# Oral examination: two errors and their difference

A model atom holds one valence electron in a fixed potential. Its orbitals are cut off by a hard wall, whose radius is set by the energy shift $\Delta E$: the amount by which the wall raises the atomic level. "Double zeta" means two radial s functions per atom; "+ p" adds a p function. The same orbitals then describe one electron shared by two such atoms. Errors are measured against nearly complete solutions of the same model.

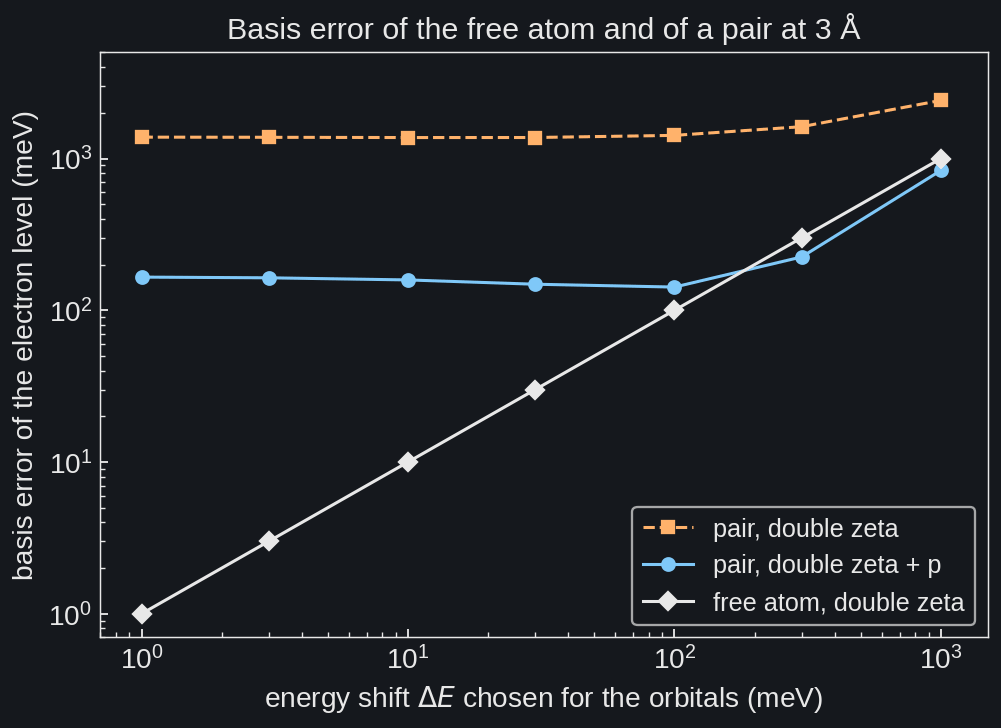

**Examiner:** Why is the white line straight?

**Student:** The first s function is already the lowest state inside the wall. The second ends within the same wall, so it can't improve on it. The free atom's error is just $\Delta E$.

**Examiner:** Now the binding energy: the electron's level in the free atom minus its level in the pair, leaving out nuclear repulsion. Where do you find its error for the basis with p?

**Student:** Between white and blue. Both levels lie too high, so the binding error is the white value minus the blue one. At the far right the two markers almost touch, so the binding energy is nearly right there. At the far left it must be far worse.

**Examiner:** Read both pairs of markers against the axis, and subtract.

**Student:** On the right, 1000 minus roughly 840: about $+160$ meV. On the left, 1 minus roughly 160: about $-160$ meV. The same size! The axis is logarithmic, so the spacing shows a ratio, and I need a difference.

**Examiner:** And the signs?

**Student:** On the right the atom suffers more than the pair, so the binding comes out too strong. On the left the pair suffers more, and it comes out too weak.

**Examiner:** Then somewhere between, it comes out right.

**Student:** Where white crosses blue. There a difference of zero is zero on any axis.

**Examiner:** Would you choose that shift for your calculations?

**Student:** I'd read the height of the crossing first. Each level is still wrong by that amount, and it is more than 100 meV. The errors cancel at this distance between the atoms; nothing in the plot promises that they would at another.

**Examiner:** So you move left, to smaller shifts.

**Student:** That repairs the atom, but blue levels off. A wider wall gives the orbitals longer tails, yet the pair still lacks functions of the right shape. The drop from orange to blue shows how much one new angular shape can do: at the left end it removes nearly nine tenths of the error.

**Examiner:** What would you test, then?

**Student:** Two things, separately: a smaller shift, and more functions. And I'd follow the atom's level and the pair's level each on its own, before subtracting them.